**Gummel–Poon high-injection roll-off of the current gain**

**Statement**

A bipolar transistor is in forward active operation. Its normalised base charge qb obeys qb² − qb = IF0/IKF, its collector current is IC = IF0/qb, and its base current is ideal, IB = IF0/βF. Then

(1) qb = 1 + IC/IKF,

(2) β = IC/IB = βF/(1 + IC/IKF).

The static gain β is half of βF at IC = IKF. The same premises give the collector current as a function of the injection variable IF0, the differential gain and the transconductance:

(3) IC = (IKF/2) [√(1 + 4 IF0/IKF) − 1],

(4) βac = dIC/dIB = βF/(1 + 2 IC/IKF),

(5) gm = dIC/dV = (IC/VT) (1 + IC/IKF)/(1 + 2 IC/IKF).

For parameter extraction, (2) becomes a straight line in IC:

(6) 1/β = 1/βF + IC/(βF IKF).

**Conventions**

For a pnp transistor, V = VEB is the emitter potential minus the base potential, taken at the internal junction. IC and IB are counted positive when they flow out of the collector and base terminals. For an npn transistor the same formulas hold with V = VBE and with IC and IB counted positive into the terminals.

The thermal voltage is VT = kB T/q, where q is the elementary charge. The injection variable is IF0 = IS exp(V/VT), where IS is the transport saturation current. The temperature is fixed, and IS, IKF and βF are positive constants.

**Premises**

P1. Transport. The collector current is IC = IF0/qb. Here qb = QB/QB0 is the magnitude of the majority charge in the base divided by its value at zero bias. Reverse transport and the current of the base–collector diode are left out of the model.

P2. Base charge. The charge equation of the model is qb² − q1 qb = q2, where q1 describes the depletion-layer charges and q2 describes injection. Without an Early effect at either junction, q1 = 1. With forward injection alone, q2 = IF0/IKF. Hence qb² − qb = IF0/IKF, and qb is the positive root.

P3. Ideal base current. IB = IF0/βF, with no leakage or recombination component of another voltage dependence.

**Proof of (1) and (2)**

Step 1. The two roots of qb² − qb − IF0/IKF = 0 have the product −IF0/IKF, which is negative. One root is therefore positive and the other negative, so P2 fixes qb uniquely.

Step 2. Since qb is not zero, P2 may be divided by qb:

qb − 1 = (IF0/qb)/IKF.

Step 3. By P1 the bracket is IC. Hence qb − 1 = IC/IKF, which is (1). No term has been dropped, so (1) holds at every injection level within the premises.

Step 4. Dividing P1 by P3 cancels IF0:

β = IC/IB = (IF0/qb)/(IF0/βF) = βF/qb.

Inserting (1) gives (2).

Setting β = βF/2 in (2) requires 1 + IC/IKF = 2, so IC = IKF. At this point qb = 2, and P1 gives IF0 = 2 IKF. The knee current is thus the collector current at half gain, while the injection variable there is twice as large.

More generally, the gain equals a fraction f of βF, with 0 < f < 1, at IC = IKF (1/f − 1).

**Meaning of the knee current**

Multiplying (1) by QB0 gives

QB = QB0 + τ IC, with τ = QB0/IKF.

The majority charge added by injection is proportional to the collector current, and τ is the constant of proportionality. In a pnp transistor this charge consists of electrons in the n-type base.

The converse also holds. If QB = QB0 + τ IC with constant τ, then qb = 1 + IC/IKF with IKF = QB0/τ. Multiplying by qb and using qb IC = IF0 from P1 returns qb² = qb + IF0/IKF. Given P1, the quadratic equation and the linear charge law are equivalent.

**Proof of (3) and its limits**

Write x = IC/IKF and u = IF0/IKF. From P1 and (1), IF0 = qb IC = IC (1 + IC/IKF), or

(7) u = x + x².

The positive solution is x = [√(1 + 4u) − 1]/2. Multiplication by IKF gives (3).

For the limits, multiply numerator and denominator by √(1 + 4u) + 1:

x = 2u/[1 + √(1 + 4u)].

As u → 0 the denominator tends to 2, so IC/IF0 = x/u → 1. As u → ∞ the ratio x/√u = 2√u/[1 + √(1 + 4u)] tends to 1, so IC/√(IKF IF0) → 1. Since IF0 is proportional to exp(V/VT), the collector current passes from the dependence exp(V/VT) to the dependence exp(V/(2VT)).

The base current keeps the dependence exp(V/VT) by P3. The gain therefore falls at high injection because the collector current rises more slowly than the base current. From (2), β IC = βF IC/(1 + IC/IKF), which tends to βF IKF as IC → ∞. In this limit the gain is inversely proportional to the collector current.

When the base current is prescribed, P3 gives IF0 = βF IB, and (3) becomes

IC = (IKF/2) [√(1 + 4 βF IB/IKF) − 1].

**Proof of (4) and (5)**

Differentiating (7) gives du/dx = 1 + 2x. Because IF0 = IKF u and IC = IKF x,

dIC/dIF0 = dx/du = 1/(1 + 2x).

P3 gives dIF0/dIB = βF. The chain rule then yields dIC/dIB = βF/(1 + 2x), which is (4).

For x > 0 the denominator 1 + 2x exceeds 1 + x, so the differential gain lies below the static gain. It reaches βF/2 at IC = IKF/2, and at IC = IKF it is βF/3.

For the transconductance, dIF0/dV = IF0/VT. Hence

gm = (dIC/dIF0)(dIF0/dV) = IF0/[VT (1 + 2x)].

Replacing IF0 by IC (1 + x) gives (5). The factor multiplying IC/VT can be written

(1 + x)/(1 + 2x) = 1/2 + 1/[2(1 + 2x)].

It decreases steadily from 1 at x → 0 to 1/2 at x → ∞, and equals 2/3 at the knee x = 1.

**Voltage needed for a given collector current**

P1 and (1) give IS exp(V/VT) = IC (1 + IC/IKF). Taking the logarithm,

(8) V = VT ln(IC/IS) + VT ln(1 + IC/IKF).

The first term is the voltage for qb = 1. The second is the additional junction voltage required by the increased base charge.

**Extraction of βF and IKF**

Taking the reciprocal of (2) gives (6). In a plot of 1/β against IC, the intercept is a = 1/βF and the slope is m = 1/(βF IKF). Therefore βF = 1/a and IKF = a/m.

Two operating points with currents I1 < I2 and gains β1 and β2 are sufficient. Equation (2) requires

β1 (1 + I1/IKF) = β2 (1 + I2/IKF),

because both sides equal βF. Collecting the terms with IKF gives

(9) IKF = (β2 I2 − β1 I1)/(β1 − β2).

Both differences are positive: β decreases with IC, while β IC = βF IKF IC/(IKF + IC) increases with IC.

Equations (6) and (9) contain terminal currents but no voltage. A series resistance changes the relation between the terminal voltage and V, but leaves these two equations unchanged.

If IS and V are known, (7) provides a second route. It gives IF0 − IC = IC²/IKF, hence

(10) IKF = IC²/(IF0 − IC).

This route requires the internal junction voltage, since IF0 is calculated from V.

**Replacing the exponential by the diode expression**

Steps 1 to 4 use the fact that the same IF0 appears in P1, P2 and P3, but not its dependence on V. If IF0 is replaced in all three premises by IS [exp(V/VT) − 1] with V > 0, equations (1) to (4) and (6) keep their form. The transconductance changes, because dIF0/dV is then (IF0 + IS)/VT.

**Numerical illustration: a lateral silicon pnp transistor**

The model transistor has IKF = 100 µA and operates at T = 300 K with IC = 50 µA. The low-injection gain βF = 50 and the saturation current IS = 2 × 10⁻¹⁶ A are assumed parameters. The results below that use them belong to this model.

The thermal voltage is VT = 25.9 mV. The steps are:

- Equation (1): qb = 1 + 50/100 = 1.50.
- Equation (2): β = 50/1.50 = 33.3.
- Base current: IB = IC/β = 1.50 µA.
- Injection variable: IF0 = qb IC = 75 µA.
- Equation (4): βac = 25.
- Equation (5): gm = 1.45 mA/V.
- Equation (8): VEB = 0.6890 V, of which VT ln qb = 10.5 mV is due to the increased base charge.

As a check, the calculated VEB is inserted into IF0 = IS exp(VEB/VT), and the quadratic equation of P2 is solved for its positive root. The root is qb = 1.50, and IF0/qb returns IC = 50 µA. At this operating point the static gain is 66.7 % of βF.

The static gain β is compared with the differential gain βac as the collector current varies, with IKF = 100 µA and the assumed βF = 50 held fixed. Both gains are close to βF at low current, but the differential gain falls earlier: it crosses βF/2 at IC = IKF/2, the static gain only at IC = IKF.

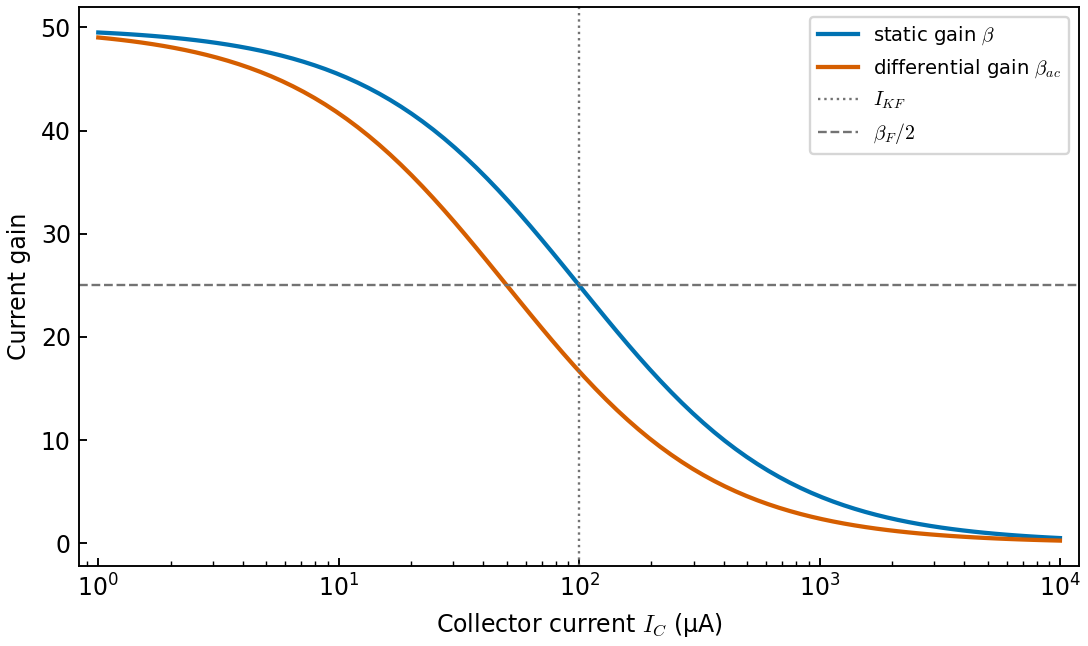

